# Inferring scanner noise and gain from two overlay control runs

## Problem

A stable scanner has overlay translation error $y_t$ on lot $t$, with target zero:

$$y_t=a+bu_t+e_t .$$

Here $u_t$ is the translation correction, $a$ and $b$ are constants, and $e_t$ is independent Gaussian noise of mean zero and variance $s^2$. Each lot is measured before the next is exposed. An EWMA controller with weight $L$ and model gain $b_0$ estimates the offset and cancels it:

$$\hat a_t=L(y_t-b_0u_t)+(1-L)\hat a_{t-1},\qquad u_{t+1}=-\hat a_t/b_0 .$$

Two independent steady-state runs of 400 lots each gave the mean squares $V=\frac1N\sum_t y_t^2$ below. The data are made for this exercise, with $V$ rounded to 0.01 nm².

| Run | $L$ | $V$ (nm²) |
|---|---|---|
| 1 | 0.2 | 0.74 |
| 2 | 0.8 | 1.21 |

Find $s$ and the gain ratio $g=b/b_0$, with standard errors.

## Variance under control

Since $b_0u_t=-\hat a_{t-1}$, the controller reduces to $u_{t+1}=u_t-(L/b_0)y_t$. Let $m_t=a+bu_t$ be the remaining offset and $k=Lg$. Then $y_t=m_t+e_t$ and

$$m_{t+1}=(1-k)m_t-ke_t .$$

For $0<k<2$ this has a steady state with mean zero. Because $m_t$ depends on earlier noise only, it is independent of $e_t$, so

$$\operatorname{Var}m=\frac{k^2s^2}{1-(1-k)^2}=\frac{ks^2}{2-k},\qquad \operatorname{Var}y=s^2+\operatorname{Var}m=\frac{2s^2}{2-k}.$$

## Inversion

Equate each $V_i$ to its expected value: $V_1(2-L_1g)=V_2(2-L_2g)=2s^2$. With $D=L_2V_2-L_1V_1$,

$$g=\frac{2(V_2-V_1)}{D},\qquad s^2=\frac{V_1V_2(L_2-L_1)}{D}.$$

The data give $g=$ 1.15 and $s=$ 0.81 nm. The effective gains are $k_1=$ 0.23 and $k_2=$ 0.92, both inside the stable range.

The two curves cross once, at the inferred $g$ and $s$, and the one for run 1 is much the flatter, so an error in $V_2$ moves the crossing mainly along $g$. Each curve gives the noise $s=\sqrt{V_i(2-L_ig)/2}$ that one run implies for an assumed gain ratio, with $L_1=$ 0.2, $V_1=$ 0.74 nm² for run 1 and $L_2=$ 0.8, $V_2=$ 1.21 nm² for run 2.

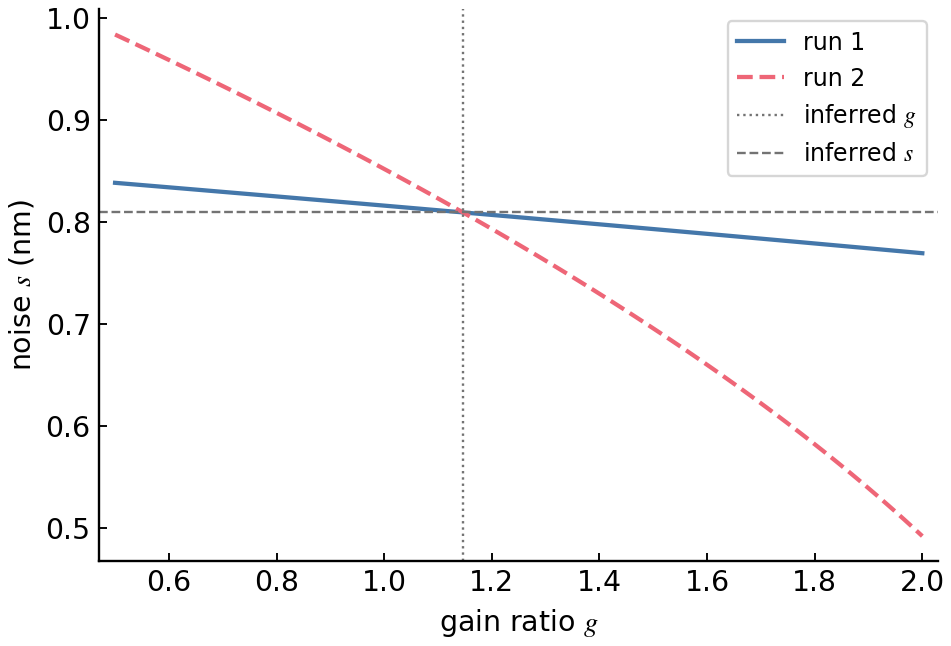

## How data errors carry through

The autocovariance at lag $h\ge1$ is

$$\gamma_h=(1-k)^h\operatorname{Var}m-k(1-k)^{h-1}s^2=-\frac{k(1-k)^{h-1}s^2}{2-k}.$$

For Gaussian $y$, $\operatorname{Cov}(y_t^2,y_{t+h}^2)=2\gamma_h^2$. Summing over pairs of lots gives, to leading order in $1/N$, the relative standard error $r$ of $V$:

$$r^2=\frac{2}{N}\sum_{h=-\infty}^{\infty}\frac{\gamma_h^2}{\gamma_0^2}=\frac{4-k}{N(2-k)} .$$

At the inferred gains, $r_1=$ 7.3 % and $r_2=$ 8.4 %. Rounding shifts each $V_i$ by at most half a step, less than a tenth of its sampling error, and is left out below.

Differentiating the inversion formulas gives

$$\delta g=\frac{2s^2}{D}\left(\frac{\delta V_2}{V_2}-\frac{\delta V_1}{V_1}\right),\qquad
\frac{\delta s}{s}=\frac{1}{2D}\left(L_2V_2\frac{\delta V_1}{V_1}-L_1V_1\frac{\delta V_2}{V_2}\right).$$

The runs are independent, so the terms add in quadrature:

$$\sigma_g=\frac{2s^2}{D}\sqrt{r_1^2+r_2^2},\qquad
\sigma_s=\frac{s}{2D}\sqrt{(L_2V_2r_1)^2+(L_1V_1r_2)^2}.$$

## Result

- $g=$ 1.15 ± 0.18
- $s=$ 0.81 ± 0.04 nm

Holding the correction at $u=-a/b$ would leave $y_t=e_t$, with variance $s^2=$ 0.66 nm². Adjustment doubles this variance at $k=1$, which is $L=1/g=$ 0.87 ± 0.14 for this scanner.